# How wrong can the transmission-line contact resistance be when the layer is not thin?

I am modelling an Al-based contact at the end of a p-type 4H-SiC mesa that is 500 nm thick. The contact has length $d$ along the current and covers the full width $W$ of the mesa. If I treat the mesa as a sheet with sheet resistance $R_s$ and no thickness, I get the contact resistance

$$\frac{\sqrt{R_s\rho_c}}{W}\coth\frac{d}{L_T},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}},$$

where $\rho_c$ is the specific contact resistivity and $L_T$ the transfer length. With the parameters I assume, $L_T$ comes out smaller than the thickness, so I cannot argue that the potential is constant across the layer.

Can the resistance of the two-dimensional problem be bounded rigorously without solving Laplace's equation? And if I invert the sheet formula to obtain $\rho_c$, how far off can I be?

---

## Answer

It can, and your formula supplies both bounds. For a uniform isotropic layer of resistivity $\rho$ and thickness $t$, put $R_s=\rho/t$ and define, for any positive $r$ with the dimension of resistance times area,

$$Z(r)=\frac{\sqrt{R_s r}}{W}\coth\left(d\sqrt{\frac{R_s}{r}}\right).\tag{1}$$

Under the premises listed below, the contact resistance $R_c$ of the two-dimensional problem obeys

$$Z(\rho_c)<R_c<Z\left(\rho_c+\frac{\rho t}{3}\right).\tag{2}$$

The proof sets up two inequalities for the dissipated power, then inserts a trial potential into one and a trial current into the other.

### 1. Premises and definitions

Let $x$ run along the layer and $y$ upward from its bottom. The layer fills the rectangle $\Omega$ given by $-L<x<d$, $0<y<t$, with $L>0$. The contact covers the top face from its leading edge $x=0$ to the end of the layer at $x=d$. Layer and contact have the same width $W$ and the side walls are insulating, so nothing depends on the third coordinate.

1. The layer is ohmic, with a uniform scalar resistivity $\rho$, and the current is steady. The current density and the potential satisfy $\mathbf j=-\nabla\phi/\rho$ and $\nabla\cdot\mathbf j=0$.
2. The metal is an equipotential, and its potential is taken as zero.
3. The interface is linear, with a uniform specific contact resistivity $\rho_c>0$. The current density entering the metal is $j_y(x,t)=\phi(x,t)/\rho_c$ for $0<x<d$.
4. No current crosses the bottom $y=0$, the end face $x=d$, or the free top surface $y=t$, $x<0$.
5. The cross-section $x=-L$ is held at the potential $V>0$.

I take the solution of this boundary-value problem to exist, to have finite dissipation, and to be regular enough for the divergence theorem.

A total conventional current $I$ enters at $x=-L$, flows toward positive $x$ and leaves through the contact. The total resistance is $R=V/I$. The contact resistance is defined as the excess over the resistance that the uncovered stretch would have with uniform flow:

$$R_c=R-\frac{R_sL}{W}.\tag{3}$$

With this definition, $R_c$ includes the effect of any bending of the current lines ahead of the leading edge.

Premise 5 also covers a mesa with two identical contacts separated by a gap of twice the length $L$. Add the mirror image of the layer in the plane $x=-L$, and give each mirror point the potential $V+(V-\phi)$. Potential and normal current then match on that plane, and the second metal is at twice the potential $V$. The resistance between the two metals is therefore $2R_sL/W+2R_c$.

### 2. Two inequalities from one identity

Call a vector field $\mathbf J$ an *admissible current* if it is divergence-free in $\Omega$, has no normal component on the insulating faces, and carries the total current $I$ through $x=-L$. It may be piecewise smooth, provided its normal component is continuous across the lines where the pieces join. It need not be a gradient.

Call a function $\psi$ an *admissible potential* if it is continuous, piecewise smooth, and equal to $V$ on $x=-L$. It need not satisfy Laplace's equation or any other boundary condition.

Assign to each the power it would dissipate in the layer and in the interface, and require these powers to be finite:

$$P[\mathbf J]=W\int_\Omega\rho\,|\mathbf J|^2\,dA+W\int_0^d\rho_c\,J_y(x,t)^2\,dx,\tag{4}$$

$$Q[\psi]=W\int_\Omega\frac{|\nabla\psi|^2}{\rho}\,dA+W\int_0^d\frac{\psi(x,t)^2}{\rho_c}\,dx.\tag{5}$$

Since $\nabla\cdot\mathbf J=0$, we have $\mathbf J\cdot\nabla\psi=\nabla\cdot(\psi\mathbf J)$. Integrate this over $\Omega$ with the divergence theorem. The internal joining lines cancel in pairs, because $\psi$ and the normal component of $\mathbf J$ are continuous across them. The insulating faces give zero. The face $x=-L$, whose outward normal points toward negative $x$, gives $-VI/W$. The contact gives the integral of $\psi J_y$. Hence, for every admissible pair,

$$-W\int_\Omega\mathbf J\cdot\nabla\psi\,dA+W\int_0^d(J_y\psi)_{y=t}\,dx=VI.\tag{6}$$

The true fields $\mathbf j$ and $\phi$ are admissible. Insert them into (6) and use premises 1 and 3 to eliminate either $\phi$ or $\mathbf j$. This gives

$$P[\mathbf j]=Q[\phi]=VI.$$

Now take any admissible pair and subtract twice (6) from the sum of (4) and (5). The integrands combine into perfect squares:

$$P[\mathbf J]+Q[\psi]-2IV=W\int_\Omega\rho\left|\mathbf J+\frac{\nabla\psi}{\rho}\right|^2dA+W\int_0^d\rho_c\left(J_y-\frac{\psi}{\rho_c}\right)^2_{y=t}dx.\tag{7}$$

The right side cannot be negative. Choosing $\psi=\phi$ gives $P[\mathbf J]\ge VI=I^2R$, which is Thomson's principle with an interface term. Choosing $\mathbf J=\mathbf j$ gives $Q[\psi]\ge VI=V^2/R$, which is Dirichlet's principle with an interface term. Together,

$$\frac{V^2}{Q[\psi]}\le R\le\frac{P[\mathbf J]}{I^2}.\tag{8}$$

Equation (7) also tells us when equality can hold. On the left of (8) it requires $\nabla\psi=\nabla\phi$, so that $\psi$ must satisfy Laplace's equation. On the right it requires $\mathbf J=-\nabla\phi/\rho$, so that $\mathbf J$ must be curl-free.

### 3. An auxiliary one-dimensional line

Both trial fields will be built from the same one-dimensional problem. For a given $r>0$, let a current $i(x)$ and a voltage $v(x)$ on $0\le x\le d$ satisfy

$$v'=-\frac{R_s}{W}\,i,\qquad i'=-\frac{W}{r}\,v,\qquad i(0)=I_0,\qquad i(d)=0.\tag{9}$$

A prime denotes $d/dx$, and $I_0$ is an amplitude to be chosen later. Eliminating $v$ gives $i''=i/\lambda^2$ with $\lambda=\sqrt{r/R_s}$. The solution with the stated end values is

$$i(x)=I_0\,\frac{\sinh[(d-x)/\lambda]}{\sinh(d/\lambda)},\qquad v(x)=\frac{I_0R_s\lambda}{W}\,\frac{\cosh[(d-x)/\lambda]}{\sinh(d/\lambda)}.\tag{10}$$

Because $R_s\lambda=\sqrt{R_sr}$, the input voltage is $v(0)=I_0Z(r)$, with $Z$ as in (1). For $r=\rho_c$ the length $\lambda$ is your $L_T$, and $Z$ is your sheet formula.

We also need the power dissipated in this line. By (9),

$$-(iv)'=\frac{R_s}{W}\,i^2+\frac{W}{r}\,v^2.$$

The left side integrates to $i(0)v(0)=I_0^2Z(r)$, since $i(d)=0$. Using (9) once more, the right side can be written in terms of $v$ alone or of $i$ alone:

$$W\int_0^d\left(\frac{v'^2}{R_s}+\frac{v^2}{r}\right)dx=I_0^2Z(r),\tag{11}$$

$$\frac1W\int_0^d\left(R_s\,i^2+r\,i'^2\right)dx=I_0^2Z(r).\tag{12}$$

### 4. The lower bound

Take a trial potential that does not depend on $y$. Use the line solution with $r=\rho_c$ under the contact and a linear drop ahead of it:

$$\psi(x)=\begin{cases}V-I_0R_s(x+L)/W,&-L\le x\le0,\\ v(x),&0\le x\le d.\end{cases}\tag{13}$$

This equals $V$ at $x=-L$. It is continuous at $x=0$ if $V-I_0R_sL/W=I_0Z(\rho_c)$, which fixes the amplitude:

$$I_0=\frac{V}{R_sL/W+Z(\rho_c)}.$$

With this choice $\psi$ is admissible. In (5) the integration over $y$ gives a factor $t$, and $t/\rho=1/R_s$. The uncovered stretch contributes $I_0^2R_sL/W$. The covered stretch and the interface together contribute the left side of (11) with $r=\rho_c$. Therefore

$$Q[\psi]=I_0^2\left[\frac{R_sL}{W}+Z(\rho_c)\right]=\frac{V^2}{R_sL/W+Z(\rho_c)}.$$

The left inequality of (8) now reads $R\ge R_sL/W+Z(\rho_c)$. Under the contact $\nabla^2\psi=v/\lambda^2$, which is positive, so $\psi$ does not satisfy Laplace's equation and equality is excluded. Subtracting $R_sL/W$ as in (3),

$$R_c>Z(\rho_c).$$

So the sheet formula underestimates the contact resistance for every thickness and every contact length.

### 5. The upper bound

Take a trial current whose horizontal component is uniform across the thickness. Ahead of the contact put $J_x=I/(Wt)$ and $J_y=0$. Under the contact put $J_x=i(x)/(Wt)$, where for the moment $i(x)$ is any smooth function with $i(0)=I$ and $i(d)=0$.

The vertical component is then fixed by current conservation. Integrating $\partial_yJ_y=-\partial_xJ_x$ upward from $J_y=0$ at the bottom gives

$$J_x=\frac{i(x)}{Wt},\qquad J_y=-\frac{i'(x)}{W}\,\frac{y}{t}\qquad(0<x<d).\tag{14}$$

This field is divergence-free by construction. Its normal component vanishes on the bottom, on the free top surface and, because $i(d)=0$, on the end face. On the line $x=0$ the normal component $J_x$ is continuous, because $i(0)=I$. The component $J_y$ jumps there, but it is tangential to that line, so the jump is allowed. The field is therefore admissible.

The uncovered stretch contributes $I^2R_sL/W$ to (4). Under the contact there are three contributions per unit length. The horizontal flow gives

$$W\int_0^t\rho\,\frac{i^2}{W^2t^2}\,dy=\frac{R_s}{W}\,i^2.$$

The vertical flow gives

$$W\int_0^t\rho\,\frac{i'^2}{W^2}\,\frac{y^2}{t^2}\,dy=\frac{\rho t}{3W}\,i'^2.$$

The interface, where $J_y=-i'/W$, gives $\rho_c\,i'^2/W$.

The last two contributions are both proportional to $i'^2$, so they merge into one term with the coefficient

$$r_+=\rho_c+\frac{\rho t}{3}.\tag{15}$$

The factor $1/3$ is the average of $(y/t)^2$ over the thickness: the vertical current grows linearly from zero at the bottom to its full value at the interface. The total is

$$P[\mathbf J]=\frac{I^2R_sL}{W}+\frac1W\int_0^d\left(R_s\,i^2+r_+\,i'^2\right)dx.\tag{16}$$

Every allowed $i(x)$ gives an upper bound, and the best one minimises the integral. Replace $i$ by $i+g$ with $g(0)=g(d)=0$. After an integration by parts, the change in the integral is

$$2\int_0^d\left(R_s\,i-r_+\,i''\right)g\,dx+\int_0^d\left(R_s\,g^2+r_+\,g'^2\right)dx.$$

The first term vanishes for every $g$ if $i''=R_si/r_+$, and the second cannot be negative. The minimiser is thus the line solution (10) with $r=r_+$ and $I_0=I$. By (12),

$$P[\mathbf J]=I^2\left[\frac{R_sL}{W}+Z(r_+)\right].$$

The right inequality of (8) gives $R\le R_sL/W+Z(r_+)$. The curl of (14) is $\partial_xJ_y-\partial_yJ_x=-i''y/(Wt)$, which does not vanish inside the covered region, so equality is again excluded:

$$R_c<Z(r_+).$$

This completes the proof of (2). It used premises 1 to 5 and no assumption about the relative sizes of $t$, $d$, $L$ and $L_T$. Although $R_c$ may depend on $L$, neither bound does.

### 6. Width of the bracket, and the error in the extracted contact resistivity

Write $u=d\sqrt{R_s/r}$, so that $du/d\ln r=-u/2$. Since the derivative of $\ln\coth u$ is $-2/\sinh 2u$, equation (1) gives

$$\frac{d\ln Z}{d\ln r}=\frac12+\frac{u}{\sinh2u}.\tag{17}$$

For $u>0$ we have $\sinh2u>2u$, so this slope lies between $1/2$ and $1$. It tends to $1/2$ for a long contact and to $1$ for a short one.

Introduce the dimensionless parameter

$$\eta=\frac{\rho t}{\rho_c}=\frac{t^2}{L_T^2},$$

in terms of which $r_+/\rho_c=1+\eta/3$. Integrating (17) from $\rho_c$ to $r_+$ gives

$$\sqrt{1+\frac\eta3}<\frac{Z(r_+)}{Z(\rho_c)}<1+\frac\eta3.\tag{18}$$

Combining this with (2),

$$0<\frac{R_c-Z(\rho_c)}{Z(\rho_c)}<\frac{t^2}{3L_T^2}.$$

A sufficient condition for $R_c$ to exceed the sheet formula by less than a fraction $\varepsilon$ is therefore $t\le L_T\sqrt{3\varepsilon}$, whatever the contact length.

Now for your second question. By (17), $Z$ increases strictly with $r$, and by (1) it runs from zero to infinity. For a given $R_c$ there is thus one and just one apparent contact resistivity $r_{\rm app}$ with $Z(r_{\rm app})=R_c$. This is the number you obtain by inverting the sheet formula. Because $Z$ is increasing, (2) is equivalent to $\rho_c<r_{\rm app}<\rho_c+\rho t/3$, or

$$r_{\rm app}-\frac{\rho t}{3}<\rho_c<r_{\rm app}.\tag{19}$$

The inversion overestimates $\rho_c$, by less than $\rho t/3=R_st^2/3$. This margin can be computed from the sheet resistance and the thickness, without knowing $\rho_c$. If $r_{\rm app}$ is smaller than the margin, the left side of (19) is negative, and (19) reduces to an upper limit on $\rho_c$.

### 7. The coefficient 1/3 cannot be lowered

To see this, we construct a second lower bound that approaches $Z(r_+)$ for thin layers. A vertical current linear in $y$ corresponds to a potential quadratic in $y$, so try

$$\psi=a(x)+b(x)\,p(y),\qquad p(y)=\frac12\left(1-\frac{3y^2}{t^2}\right).$$

The profile $p$ has $p(t)=-1$ and

$$\int_0^tp\,dy=0,\qquad\int_0^tp^2\,dy=\frac t5,\qquad\int_0^t\left(\frac{dp}{dy}\right)^2dy=\frac3t.$$

The cross term between $a'$ and $b'$ drops out because $p$ has zero mean, and (5) becomes

$$Q=W\int_{-L}^d\left(\frac{a'^2}{R_s}+\frac{b'^2}{5R_s}+\frac{3b^2}{\rho t}\right)dx+W\int_0^d\frac{(a-b)^2}{\rho_c}\,dx.\tag{20}$$

Abbreviate $Z_+=Z(r_+)$ and $R_+=R_sL/W+Z_+$. For $a$, take the function (13) built with $r=r_+$ and the amplitude $I_0=V/R_+$, so that $a(0)=I_0Z_+$.

Under the contact take $b=\kappa a$ with $\kappa=\rho t/(3r_+)$. Then $1-\kappa=\rho_c/r_+$, and the two terms without derivatives add up to

$$\frac{3\kappa^2a^2}{\rho t}+\frac{(1-\kappa)^2a^2}{\rho_c}=\frac{a^2}{r_+}.$$

By (11), these terms and the $a'^2$ term over the whole length contribute $I_0^2R_+$ to $Q$. The $b'^2$ term under the contact is $\kappa^2/5$ times the first part of the integral in (11), so it contributes less than $\kappa^2I_0^2Z_+/5$.

Ahead of the contact, $b$ must join continuously at $x=0$ and vanish at $x=-L$. Take

$$b=\kappa I_0Z_+\,\frac{\sinh[\mu(x+L)]}{\sinh\mu L},\qquad\mu=\frac{\sqrt{15}}{t}.$$

With this $\mu$ we have $3/(\rho t)=\mu^2/(5R_s)$, and $b'^2+\mu^2b^2=(bb')'$. The two $b$ terms on the uncovered stretch therefore contribute

$$\frac{W}{5R_s}\,b(0)\,b'(0^-)=\sqrt{\frac35}\;\frac{W}{\rho}\,\kappa^2I_0^2Z_+^2\coth\mu L.$$

Adding the pieces gives $Q<I_0^2(R_++E)$, where

$$E=\kappa^2Z_+\left[\frac15+\sqrt{\frac35}\;\frac{WZ_+}{\rho}\coth\frac{\sqrt{15}\,L}{t}\right].\tag{21}$$

By (8), $R>R_+^2/(R_++E)$, and this exceeds $R_+-E$. Hence

$$Z_+-E<R_c<Z_+.\tag{22}$$

Now let $t\to0$ at fixed $R_s$, $\rho_c$, $d$, $L$ and $W$, so that $\rho=R_st$. Then $\kappa$ is of order $t^2$ and the square bracket in (21) is of order $1/t$, so $E$ is of order $t^3$. Since $dZ/dr$ is positive at $\rho_c$, (22) implies that $r_+-r_{\rm app}$ is at most of order $t^3$. But $\rho t=R_st^2$ is of order $t^2$, so

$$\frac{r_{\rm app}-\rho_c}{\rho t}\to\frac13.$$

An upper bound of the form (2) with a smaller coefficient than $1/3$ would thus be violated by a sufficiently thin layer.

### 8. Numbers for your mesa

Take $t$ = 500 nm, $d$ = 1 µm, $L$ = 2 µm and $W$ = 100 µm. Model the p-type 4H-SiC as an isotropic layer with an assumed resistivity $\rho$ = 0.4 Ω cm. Model the Al-based contact as an equipotential metal with an assumed $\rho_c$ = 1.0 × 10⁻⁵ Ω cm². The results below belong to this model and are not measured properties of the materials.

The sheet resistance is 8000 Ω per square. The transfer length is 354 nm, smaller than the thickness, and $\eta$ = 2.0. The margin $\rho t/3$ is 6.67 × 10⁻⁶ Ω cm², so $r_+$ = 1.67 × 10⁻⁵ Ω cm² and $\kappa$ = 0.40.

| Bound | Formula | Value (Ω) |
|---|---|---|
| Lower, from (2) | $Z(\rho_c)$ | 28.5 |
| Lower, from (22) | $Z_+-E$ | 31.9 |
| Upper, from (2) | $Z_+$ | 37.4 |

The ratio of the two bounds in (2) is 1.31, between the limits 1.29 and 1.67 set by (18).

To locate $R_c$ inside the bracket, we can solve the two-dimensional problem by a series. Put $s=d-x$, $\ell=L+d$ and $k_n=(n+\tfrac12)\pi/\ell$ for $n=0,1,2,\dots$ Let $q(s)$ be the current density entering the metal, and let $q_n=\int_0^dq\cos(k_ns)\,ds$. The potential

$$V-\frac{2\rho}{\ell}\sum_n q_n\,\frac{\cos(k_ns)\cosh(k_ny)}{k_n\sinh(k_nt)}$$

satisfies Laplace's equation and premises 4 and 5, and it delivers the current density $q$ at the contact. By (6), its dissipation in the layer is $W$ times the integral over the contact of $q$ multiplied by the potential drop from $V$. Adding the interface term,

$$\frac PW=\rho_c\int_0^dq^2\,ds+\frac{2\rho}{\ell}\sum_n\frac{\coth k_nt}{k_n}\,q_n^2.$$

By (8), the minimum of $P$ over all $q$ that carry the current $I$ is $I^2R$. Expand $q=\sum_mc_m\cos(m\pi s/d)$ with $m=0,1,2,\dots$, so that the current fixes $c_0=I/(Wd)$. Then $P/W=\sum_{m,m'}c_mA_{mm'}c_{m'}$, with

$$A_{mm'}=\frac{\rho_cd}{2}(1+\delta_{m0})\,\delta_{mm'}+\frac{2\rho}{\ell}\sum_n\frac{\coth k_nt}{k_n}\,B_{nm}B_{nm'},$$

$$B_{nm}=\int_0^d\cos(k_ns)\cos\frac{m\pi s}{d}\,ds=\frac{(-1)^m\,k_n\sin k_nd}{k_n^2-(m\pi/d)^2}.$$

The minimum of this positive quadratic form at fixed $c_0$ is $c_0^2/(A^{-1})_{00}$, so

$$R_c=\frac{1}{Wd^2\,(A^{-1})_{00}}-\frac{R_sL}{W}.$$

Truncating at 8 values of $m$ and 100 values of $n$ gives 35.83 Ω. Doubling both gives 35.80 Ω, which differs from the first value by less than one percent and lies inside both (2) and (22). The sheet formula is 20% below this value, and the upper bound is 4.6% above it.

Inverting the sheet formula for this resistance gives $r_{\rm app}$ = 1.54 × 10⁻⁵ Ω cm², which is 1.54 times the contact resistivity put into the model. From $r_{\rm app}$, $R_s$ and $t$, inequality (19) places $\rho_c$ between 8.70 × 10⁻⁶ and 1.54 × 10⁻⁵ Ω cm², an interval that contains the assumed 1.0 × 10⁻⁵ Ω cm².

The contact resistance lies below $Z_+$ and above both lower bounds, which the figure shows against $\rho_c$ for your geometry and $\rho$ = 0.4 Ω cm. The bracket is narrow when $\rho_c$ is well above $\rho t/3$ and opens at small $\rho_c$, where the sheet formula keeps falling while $Z_+$ levels off. The horizontal line at the series result of 35.80 Ω meets $Z_+$ at $r_{\rm app}-\rho t/3$ and the sheet formula at $r_{\rm app}$, the two ends of the interval (19).

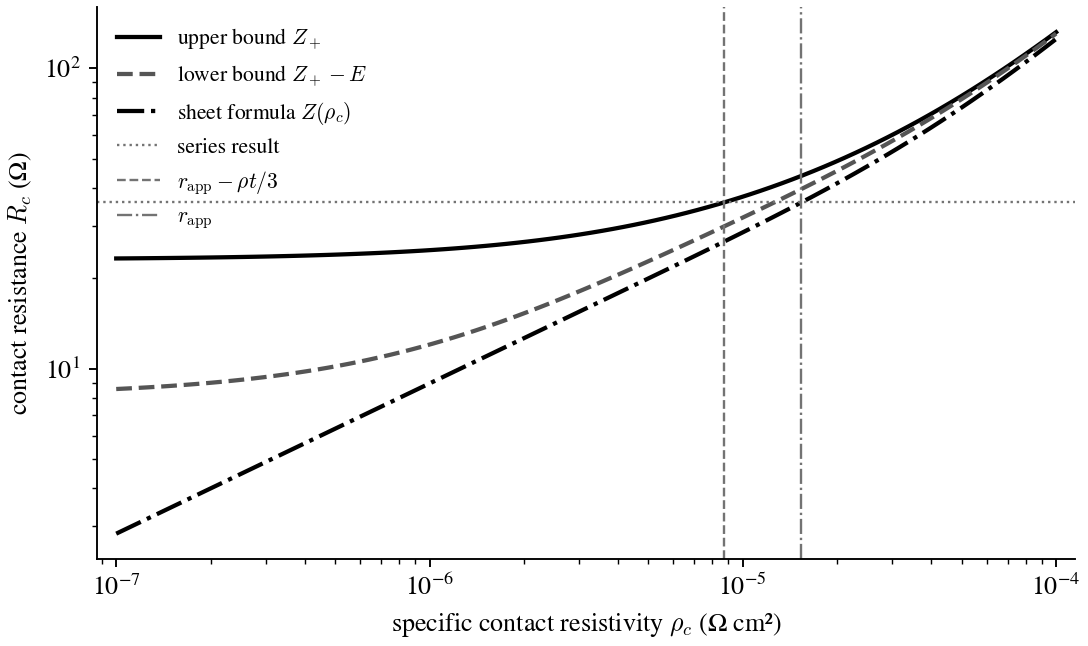

